# Transport mean free path for screened Rutherford scattering

An electron of 5000 eV crossing a carbon film is deflected by atom after atom. The task is to find the length over which it forgets its initial direction. Cover the lines below each **Predict** prompt and answer before reading on.

## Statement and conventions

Let $\theta$ be the deflection in one elastic collision, $E$ the kinetic energy, $Z$ the atomic number and $n$ the number of atoms per volume. In Gaussian units, for a nonrelativistic electron,

$$\frac{d\sigma}{d\Omega}=\frac{K}{(1-\cos\theta+2\eta)^2},\qquad K=\frac{Z^2e^4}{4E^2},\qquad \eta>0 .$$

In SI units $e^2$ is replaced by $q_e^2/(4\pi\varepsilon_0)$, with $q_e$ the elementary charge in coulombs. The number $\eta$ is the screening parameter.

Define $\lambda_{tr}$ as the mean net displacement along the initial direction after infinitely many collisions, in an unbounded medium and at fixed energy. The result to be derived is

$$\boxed{\frac1{\lambda_{tr}}=n\sigma_{tr},\qquad \sigma_{tr}=2\pi K\left[\ln\frac{1+\eta}{\eta}-\frac1{1+\eta}\right]}$$

Both routes need one fact about successive deflections. Suppose the electron travels at angle $\Theta$ to its initial direction and is then deflected by $\theta$ at azimuth $\varphi$. The new direction cosine is

$$\cos\Theta'=\cos\Theta\cos\theta+\sin\Theta\sin\theta\cos\varphi .$$

**Predict.** What remains after averaging over a uniform azimuth?

The last term averages to zero, so the mean is $\cos\Theta\cos\theta$: each collision multiplies the mean direction cosine by the mean of $\cos\theta$.

## Route 1: count collisions, then integrate over angle

**Step 1: from collisions to a cross-section.** Let $\sigma_0=\int d\sigma$ be the total elastic cross-section and $g=\langle\cos\theta\rangle$ the mean cosine of one deflection. The mean free path is $\lambda_0=1/(n\sigma_0)$. The first flight contributes $\lambda_0$ to the mean forward displacement, the second $g\lambda_0$, the third $g^2\lambda_0$.

**Predict.** What is the sum of all flights?

The cross-section is positive and finite at every angle, so $|g|<1$ and the geometric series converges:

$$\lambda_{tr}=\frac{\lambda_0}{1-g}=\frac{1}{n\sigma_0(1-g)} .$$

Since $\sigma_0(1-g)=\int(1-\cos\theta)\,d\sigma$, this gives

$$\frac1{\lambda_{tr}}=n\sigma_{tr},\qquad \sigma_{tr}=\int(1-\cos\theta)\frac{d\sigma}{d\Omega}\,d\Omega .$$

**Step 2: reduce the integral.** Put $u=1-\cos\theta$. Then $d\Omega$ integrates over azimuth to $2\pi\,du$, with $0\le u\le2$:

$$\sigma_{tr}=2\pi K\int_0^2\frac{u\,du}{(u+2\eta)^2}.$$

**Predict.** Which substitution turns the denominator into an exponential?

Take $u=2\eta(e^y-1)$. Then $u+2\eta=2\eta e^y$ and $du=2\eta e^y\,dy$, so

$$\frac{u\,du}{(u+2\eta)^2}=\frac{2\eta(e^y-1)\,2\eta e^y}{4\eta^2e^{2y}}\,dy=(1-e^{-y})\,dy .$$

The upper limit $u=2$ becomes $Y=\ln[(1+\eta)/\eta]$.

**Step 3: integrate.**

$$\int_0^Y(1-e^{-y})\,dy=Y-1+e^{-Y}=\ln\frac{1+\eta}{\eta}-1+\frac{\eta}{1+\eta}.$$

The last two terms combine to $-1/(1+\eta)$. Multiplication by $2\pi K$ gives the boxed result.

The same variable $u$ gives the total cross-section, which is used below for the film:

$$\sigma_0=2\pi K\int_0^2\frac{du}{(u+2\eta)^2}=\frac{\pi K}{\eta(1+\eta)} .$$

## Route 2: start from the potential, then sum over angular momentum

This route neither takes the cross-section as given nor evaluates the angular integral of Route 1. It builds a wave amplitude and sums its partial waves.

**Step 1: a rate equation for direction.** Let $C(s)$ be the mean direction cosine after path length $s$. In a path element $ds$, a collision into $d\sigma$ has probability $n\,d\sigma\,ds$ and changes the mean cosine by the factor $\cos\theta$. Hence

$$\frac{dC}{ds}=-n\sigma_{tr}C,\qquad C(0)=1,\qquad \sigma_{tr}=\int(1-\cos\theta)\,d\sigma .$$

The solution is $C=e^{-n\sigma_{tr}s}$. The net displacement $\int_0^\infty C\,ds$ equals $1/(n\sigma_{tr})$, which is $\lambda_{tr}$.

**Step 2: the amplitude.** Take the screened potential energy $V(r)=-Ze^2e^{-\kappa r}/r$, electron mass $m$ and wave number $k$, with $E=\hbar^2k^2/(2m)$. The first Born amplitude at momentum transfer $\hbar q$ is

$$f=\frac{2mZe^2}{\hbar^2q}\int_0^\infty e^{-\kappa r}\sin(qr)\,dr=\frac{2mZe^2}{\hbar^2(q^2+\kappa^2)} .$$

Write $\mu=\cos\theta$. Elastic scattering gives $q^2=2k^2(1-\mu)$, so

$$f=\frac{\sqrt K}{z-\mu},\qquad \sqrt K=\frac{Ze^2}{2E},\qquad z=1+2\eta,\qquad \eta=\frac{\kappa^2}{4k^2}.$$

Thus $|f|^2$ is the cross-section of the statement, with its $K$ derived.

**Step 3: partial waves.** Define, for $z>1$,

$$Q_l(z)=\frac12\int_{-1}^{1}\frac{P_l(\mu)}{z-\mu}\,d\mu,\qquad Q_0=\frac12\ln\frac{z+1}{z-1}.$$

The Legendre series of the amplitude is $f=\sqrt K\sum_{l\ge0}(2l+1)Q_lP_l(\mu)$.

Its convergence follows from Rodrigues' formula and $l$ integrations by parts:

$$Q_l=\frac12\int_{-1}^{1}\left[\frac{1-\mu^2}{2(z-\mu)}\right]^l\frac{d\mu}{z-\mu}.$$

The bracket has maximum $\rho=z-\sqrt{z^2-1}<1$, so $0<Q_l\le\rho^lQ_0$. This geometric bound permits termwise integration and makes the end terms of the sums below vanish.

**Predict.** Which products of partial waves survive in $\int(1-\mu)|f|^2d\Omega$?

The 1 couples equal $l$, and $\mu$ couples neighbours. The required integrals are

$$\int_{-1}^1P_l^2\,d\mu=\frac2{2l+1},\qquad \int_{-1}^1\mu P_lP_{l+1}\,d\mu=\frac{2(l+1)}{(2l+1)(2l+3)}.$$

Each neighbouring pair occurs twice in $|f|^2$, so

$$\sigma_{tr}=4\pi K\,(A-B),\quad A=\sum_{l\ge0}(2l+1)Q_l^2,\quad B=2\sum_{l\ge0}(l+1)Q_lQ_{l+1}.$$

**Step 4: a recurrence with a source.** Insert $(2l+1)\mu P_l=(l+1)P_{l+1}+lP_{l-1}$ into the definition of $Q_l$, and write $\mu=z-(z-\mu)$. Since $\int P_l\,d\mu$ vanishes except at $l=0$,

$$(2l+1)zQ_l=(l+1)Q_{l+1}+lQ_{l-1}+\delta_{l0}.$$

**Step 5: find $A$.** Multiply the recurrence at $z$ by $Q_l(w)$, with $w>1$. Subtract the same expression with $z$ and $w$ exchanged. With

$$T_l=l\,[Q_l(z)Q_{l-1}(w)-Q_{l-1}(z)Q_l(w)],$$

the difference is

$$(2l+1)(z-w)Q_l(z)Q_l(w)=T_{l+1}-T_l+\delta_{l0}[Q_0(w)-Q_0(z)].$$

**Predict.** What is left after summing over $l$?

The $T$ terms telescope to zero, leaving the source term. Divide by $z-w$ and let $w\to z$; the geometric bound holds uniformly near $z$, so the limit may be taken term by term:

$$A=-\frac{dQ_0}{dz}=\frac1{z^2-1}.$$

**Step 6: find $B$.** Multiply the recurrence by $Q_l$ and sum. The two neighbour sums are equal and together make $B$, while the source contributes $Q_0$:

$$zA=B+Q_0,\qquad B=\frac z{z^2-1}-Q_0 .$$

**Step 7: combine.**

$$A-B=\frac{1-z}{z^2-1}+Q_0=Q_0-\frac1{z+1}.$$

With $z=1+2\eta$, $2Q_0=\ln[(1+\eta)/\eta]$ and $2/(z+1)=1/(1+\eta)$. Therefore

$$\sigma_{tr}=4\pi K(A-B)=2\pi K\left[\ln\frac{1+\eta}{\eta}-\frac1{1+\eta}\right],$$

which is the boxed result again.

## What each route assumes

**Both routes** assume one kind of atom at uniform mean density, independent collisions with uniform azimuth, and an unbounded medium. The energy is fixed, and deflections by inelastic collisions are left out.

**Route 1** takes the differential cross-section as given, with $\eta>0$. It needs no potential and no wave amplitude, and leaves the origin of $K$ and $\eta$ open.

**Route 2** assumes the exponentially screened Coulomb potential, nonrelativistic motion and the first Born amplitude. In return it derives the cross-section and fixes $\eta=\kappa^2/(4k^2)$.

## Numbers for a model carbon film

Take $Z=$ 6, an atomic mass of 12 amu, an assumed density of 2 g/cm³ and an assumed screening radius $1/\kappa$ of 0.03 nm. The values below belong to this model film at 5000 eV.

| Quantity | Value |
|---|---|
| atom density $n$ | 100 nm⁻³ |
| wave number $k$ | 362 nm⁻¹ |
| screening parameter $\eta$ | 0.00212 |
| prefactor $K$ | 7.46 × 10⁻⁷ nm² |
| transport cross-section $\sigma_{tr}$ | 2.42 × 10⁻⁵ nm² |
| elastic mean free path $\lambda_0$ | 9.01 nm |
| transport mean free path $\lambda_{tr}$ | 412 nm |

The ratio $\lambda_{tr}/\lambda_0=1/(1-g)$ is 45.7: the small mean deflection per collision makes the memory of direction outlast many free paths.

**Predict.** Double the energy at fixed $\kappa$. Does $\lambda_{tr}$ grow by a factor of 4?

The prefactor $K$ falls by 4, but $\eta$ halves because $k^2\propto E$. The bracket in the boxed result has the derivative

$$\frac{d}{d\eta}\left[\ln\frac{1+\eta}{\eta}-\frac1{1+\eta}\right]=-\frac1{\eta(1+\eta)^2}<0,$$

so it grows when $\eta$ falls. The increase in $\lambda_{tr}$ is therefore smaller than fourfold; for the model film the factor is 3.53.

The transport mean free path $\lambda_{tr}$ is plotted against the energy $E$ for the model film, with $Z=$ 6, $n=$ 100 nm⁻³ and $1/\kappa=$ 0.03 nm held fixed. The comparison curve keeps $\eta$ at its value for 5000 eV, so that it grows as $E^2$ and is fourfold at the doubled energy. The full result starts from the same point and falls further and further below it as the energy rises.

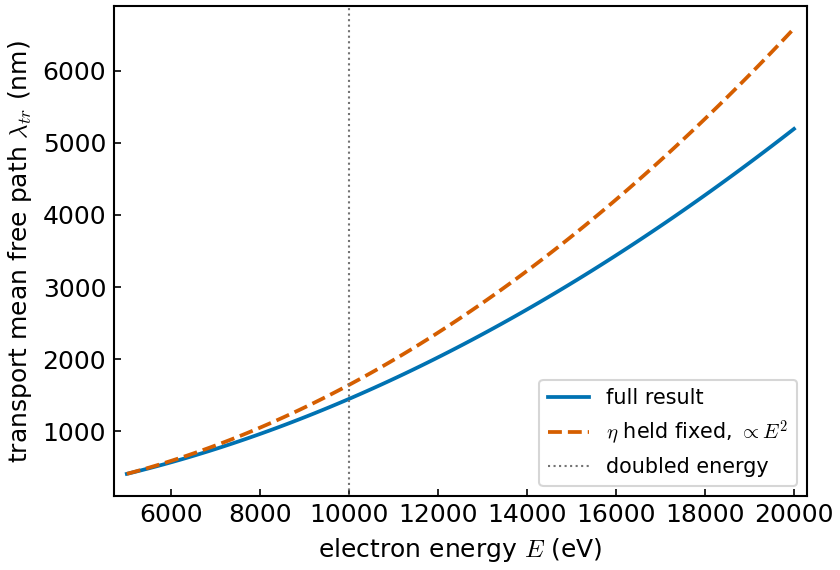

